# Depth-dependent lateral variance of an implant from mixed moments

**Conventions.** Ions enter a planar target at one point of its surface, at normal incidence. The depth of rest is $x$, and $y$ is one lateral coordinate measured from the point of entry. Angle brackets denote the average over the ions that come to rest in the target. With mean depth $R_p$ and standard deviation $s$ of the depth, define

$$u=\frac{x-R_p}{s},\qquad \langle u\rangle=0,\quad \langle u^2\rangle=1,\quad \langle u^3\rangle=g,\quad \langle u^4\rangle=k .$$

Thus $g$ is the skewness and $k$ the full kurtosis, with $k=3$ for a Gaussian. The density of $u$ is $f(u)$, normalised to one, so the density of $x$ is $f(u)/s$. The target is symmetric under $y\to-y$, which makes the mean of $y$ vanish at every depth. The mixed moments are

$$M_j=\langle u^j y^2\rangle ,\qquad j=0,1,2,$$

and have the dimension of an area. All moments used are finite, and $M_0>0$.

## Problem 1: Mixed moments as depth averages

Let $V(u)$ be the variance of $y$ among the ions that stop at depth $u$. Express $M_j$ through $V$ and $f$. Which values of $M_1$ and $M_2$ are compatible with a lateral variance that does not depend on depth?

**Solution.** Let $p(u,y)$ be the joint density, with $f(u)=\int p\,dy$. Since the mean of $y$ is zero at each depth,

$$V(u)=\frac{1}{f(u)}\int y^2\,p(u,y)\,dy .$$

Multiplication by $u^j f(u)$ and integration over $u$ give

$$M_j=\int u^j\,V(u)\,f(u)\,du=\langle u^jV\rangle .$$

The mixed moments are therefore the depth moments of the function $V$, weighted with the depth profile. If $V$ is a constant, then $V=M_0$, and the conditions $\langle u\rangle=0$ and $\langle u^2\rangle=1$ require

$$M_1=0,\qquad M_2=M_0 .$$

A violation of either equality shows that the lateral variance changes with depth.

## Problem 2: The straight line and what it misses

Find the linear function $V_1(u)=a_0+a_1u$ that matches $M_0$ and $M_1$. Which value of $M_2$ does it imply, and where does it fail to be a variance?

**Solution.** The two conditions are

$$M_0=\langle V_1\rangle=a_0,\qquad M_1=\langle uV_1\rangle=a_1 .$$

Hence $V_1=M_0+M_1u$. Its second mixed moment is

$$\langle V_1u^2\rangle=M_0+gM_1 .$$

The line thus has no freedom left to match $M_2$, and its error in that moment is

$$\Delta=M_2-M_0-gM_1 .$$

For $M_1\neq0$ the line crosses zero at $u=-M_0/M_1$. It is negative at greater depths if $M_1<0$ and at smaller depths if $M_1>0$. A quadratic term can remove both defects: it supplies one more coefficient for $M_2$, and it can keep the function positive for all $u$.

## Problem 3: A quadratic that leaves the first two moments alone

Find the polynomial $q(u)=u^2+\alpha u+\beta$ with $\langle q\rangle=0$ and $\langle uq\rangle=0$. Compute $\langle q^2\rangle$ and determine when it vanishes.

**Solution.** The two conditions read

$$\langle q\rangle=1+\beta=0,\qquad \langle uq\rangle=g+\alpha=0 ,$$

so that

$$q(u)=u^2-gu-1 .$$

Because $q$ is orthogonal to $1$ and to $u$, one factor $q$ in $\langle q^2\rangle$ may be replaced by its leading term $u^2$:

$$D\equiv\langle q^2\rangle=\langle u^2q\rangle=k-g^2-1 .$$

As the mean of a square, $D$ cannot be negative. It is zero if and only if every ion stops at a root of $q$, which means at no more than two depths. A depth profile described by a density $f$ is not of this kind, so

$$k-1-g^2>0 .$$

This inequality also tests a set of depth moments: a pair $(g,k)$ that violates it belongs to no depth profile.

## Problem 4: The quadratic lateral variance

Determine $c_0$, $c_1$ and $c_2$ such that

$$V_2(u)=c_0+c_1u+c_2u^2$$

has the mixed moments $M_0$, $M_1$ and $M_2$. Give the special case of a depth profile with Gaussian values of $g$ and $k$.

**Solution.** Every quadratic can be written as $V_2=a_0+a_1u+a_2q(u)$. The averages with $1$, $u$ and $q$ separate the coefficients:

$$\langle V_2\rangle=a_0,\qquad \langle uV_2\rangle=a_1,\qquad \langle qV_2\rangle=a_2D .$$

Matching the three moments requires the left sides to equal $M_0$, $M_1$ and

$$\langle q\,y^2\rangle=M_2-gM_1-M_0=\Delta .$$

Hence

$$V_2(u)=M_0+M_1u+\frac{\Delta}{D}\,(u^2-gu-1).$$

Collecting powers of $u$ yields

$$\boxed{\;c_2=\frac{M_2-M_0-gM_1}{k-1-g^2},\qquad c_1=M_1-g\,c_2,\qquad c_0=M_0-c_2\;}$$

The solution is unique because $D>0$. The coefficient $c_2$ is the moment error $\Delta$ of the straight line divided by $D$. The value at the mean depth is $V_2(0)=c_0$, which differs from the overall variance $M_0$ by $-c_2$.

For $g=0$ and $k=3$ the boxed result becomes

$$c_2=\frac{M_2-M_0}{2},\qquad c_1=M_1,\qquad c_0=\frac{3M_0-M_2}{2}.$$

If the kurtosis is supplied as the excess $k_e=k-3$, the denominator of $c_2$ becomes $k_e+2-g^2$.

## Problem 5: What the quadratic means when the true variance is not quadratic

Let $V(u)$ be any lateral variance with finite $\langle V^2\rangle$ and moments $M_0,M_1,M_2$. Show that $V_2$ is the quadratic with the smallest mean square deviation from $V$, weighted by the depth profile. By how much does it improve on the constant $M_0$?

**Solution.** Write an arbitrary quadratic as $V_2+\delta$, where $\delta$ is a polynomial of degree at most two. Then

$$\langle(V-V_2-\delta)^2\rangle=\langle(V-V_2)^2\rangle-2\langle(V-V_2)\,\delta\rangle+\langle\delta^2\rangle .$$

The functions $V$ and $V_2$ have equal averages with $1$, $u$ and $u^2$, so the middle term is zero:

$$\langle(V-V_2-\delta)^2\rangle=\langle(V-V_2)^2\rangle+\langle\delta^2\rangle .$$

A nonzero $\delta$ has at most two real roots, and the profile is not confined to two depths. Therefore $\langle\delta^2\rangle>0$ unless $\delta=0$, and $V_2$ is the unique minimum.

The constant $M_0$ corresponds to $\delta=M_0-V_2=-(M_1u+c_2q)$. With $\langle u^2\rangle=1$, $\langle uq\rangle=0$ and $\langle q^2\rangle=D$,

$$\langle(V-M_0)^2\rangle-\langle(V-V_2)^2\rangle=M_1^2+D\,c_2^2 .$$

The right side is also $\langle(V_2-M_0)^2\rangle$. Its square root,

$$W=\sqrt{M_1^2+D\,c_2^2},$$

is the root-mean-square variation of the fitted variance over the depth profile.

## Problem 6: When the quadratic is positive at every depth

Find the interval of $M_2$ for which a non-constant $V_2(u)$ is positive for all real $u$, given $M_0$, $M_1$, $g$ and $k$.

**Solution.** A non-constant polynomial $c_0+c_1u+c_2u^2$ is positive for all real $u$ if and only if $c_2>0$ and $4c_0c_2>c_1^2$. The second condition implies the first here: it makes $c_0$ and $c_2$ equal in sign, and their sum is $M_0>0$.

Set $m=M_1/M_0$ and $r=c_2/M_0$. Then $c_0=M_0(1-r)$ and $c_1=M_0(m-gr)$, and the condition becomes

$$4r(1-r)>(m-gr)^2 ,$$

or

$$(4+g^2)\,r^2-2\,(2+gm)\,r+m^2<0 .$$

The roots of the left side are

$$r_\pm=\frac{2+gm\pm2\sqrt{1+gm-m^2}}{4+g^2}.$$

The interval exists if $1+gm-m^2>0$, and positivity then means $r_-<r<r_+$. Since $M_2=M_0+gM_1+D\,c_2$ grows linearly with $r$, the same condition reads

$$M_0(1+gm+D\,r_-)<M_2<M_0(1+gm+D\,r_+).$$

Inside this interval the smallest variance is found by completing the square:

$$u_{\min}=-\frac{c_1}{2c_2},\qquad V_2(u_{\min})=c_0-\frac{c_1^2}{4c_2}.$$

## Problem 7: The profile under a mask edge

A mask covers the half-plane $y>0$ and stops every ion that strikes it. The open half-plane $y<0$ receives a uniform dose; $\Phi$ is the number of ions per area that come to rest in the target. At each depth the lateral distribution of the ions from one point of entry is a Gaussian of variance $V(u)$.

Find the concentration $C(x,y)$. Then compute, for $j=0,1,2$, the integrals of $u^j\,y\,C$ over the region under the mask.

**Solution.** Let $\sigma(u)=\sqrt{V(u)}$ be the lateral standard deviation. An ion that enters at $y_0<0$ contributes the lateral density of $y-y_0$. Integration over the opening gives

$$C(x,y)=\Phi\,\frac{f(u)}{s}\int_{-\infty}^{0}\frac{e^{-(y-y_0)^2/2\sigma(u)^2}}{\sqrt{2\pi}\,\sigma(u)}\,dy_0
=\Phi\,\frac{f(u)}{s}\,\frac12\,\mathrm{erfc}\!\left(\frac{y}{\sqrt2\,\sigma(u)}\right).$$

Far inside the opening half the complementary error function tends to one. The concentration relative to that value at the same depth is

$$\rho(u,y)=\frac12\,\mathrm{erfc}\!\left(\frac{y}{\sqrt2\,\sigma(u)}\right),$$

in which the depth profile $f$ has cancelled.

For the integrals, integration by parts in $y$ gives

$$\int_0^\infty y\,\rho\,dy=\int_0^\infty\frac{y^2}{2}\,\frac{e^{-y^2/2\sigma(u)^2}}{\sqrt{2\pi}\,\sigma(u)}\,dy=\frac{\sigma(u)^2}{4}=\frac{V(u)}{4}.$$

With $dx=s\,du$ and the result of Problem 1,

$$\int dx\int_0^\infty dy\;u^j\,y\,C(x,y)=\frac{\Phi}{4}\,M_j .$$

When $V_2$ is positive and replaces $V$ in $C$, these three integrals keep their values. The constant variance $M_0$ preserves the one with $j=0$, but it changes the one with $j=1$ whenever $M_1\neq0$.

## Problem 8: Boron at 100 keV in silicon

A boron implant at 100 keV in silicon is represented by a model with assumed moments. The depth moments are $R_p=$ 300 nm, $s=$ 70 nm, $g=$ −0.8 and $k=$ 4. The assumed mixed moments are $M_0=$ 6400 nm², $M_1=$ −1900 nm² and $M_2=$ 9000 nm². The energy enters through this choice of moments. The lateral distribution at each depth is taken as Gaussian, and the mask is that of Problem 7.

Determine $V_2(u)$ and check that it is positive. Then find how far under the mask the concentration falls to the fraction 0.01 of its value in the open region at the same depth. Compare with a depth-independent variance $M_0$.

**Solution.** *Coefficients.* The denominator is $D=k-1-g^2=$ 2.36, and the moment error of the straight line is $\Delta=$ 1080 nm². The boxed result gives

- $c_2=$ 457.6 nm²,
- $c_1=$ −1534 nm²,
- $c_0=$ 5942 nm².

The negative $c_1$ makes the lateral variance decrease with depth at $R_p$. The root-mean-square variation of the fitted variance is $W=$ 2030 nm², or 31.7 percent of $M_0$.

*Positivity.* Problem 6 requires $M_2$ to lie between 8224 nm² and 2.218 × 10⁴ nm². The model value lies inside this interval, so $V_2$ is positive at every depth. Its minimum is at $u_{\min}=$ 1.68, or $x=$ 417 nm, where the lateral standard deviation is 68.2 nm.

*Contour under the mask.* Let $\zeta$ solve $\frac12\,\mathrm{erfc}(\zeta/\sqrt2)=$ 0.01, which gives $\zeta=$ 2.326. The contour is then

$$y(u)=\zeta\sqrt{V_2(u)} .$$

The constant variance $M_0$ places it at $\zeta\sqrt{M_0}=$ 186 nm for all depths. The quadratic gives the following values.

| $u$ | $x$ (nm) | $\sqrt{V_2}$ (nm) | $y(u)$ (nm) | $y(u)-\zeta\sqrt{M_0}$ (nm) |
|---|---|---|---|---|
| −2 | 160 | 104 | 242 | 56.1 |
| −1 | 230 | 89.1 | 207 | 21.1 |
| 0 | 300 | 77.1 | 179 | -6.8 |
| 1 | 370 | 69.8 | 162 | -23.8 |
| 2 | 440 | 68.6 | 160 | -26.5 |

In this model the constant variance underestimates the reach under the mask at the two shallow depths of the table and overestimates it at the two deepest. The quadratic moves the contour accordingly while preserving $M_0$, $M_1$ and $M_2$.

The contour of the quadratic variance starts farther under the mask than that of the constant variance, crosses it at $x=$ 281 nm, slightly shallower than $R_p$, and levels off toward its minimum at 417 nm. Plotted is the distance $y$ from the mask edge at which the concentration has fallen to the fraction 0.01 of its open-region value at the same depth, with the moments of the boron model held fixed.

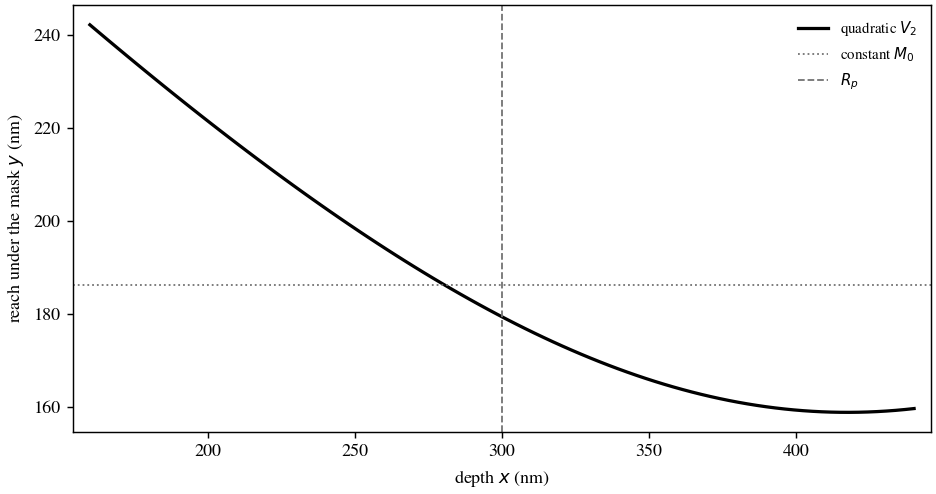

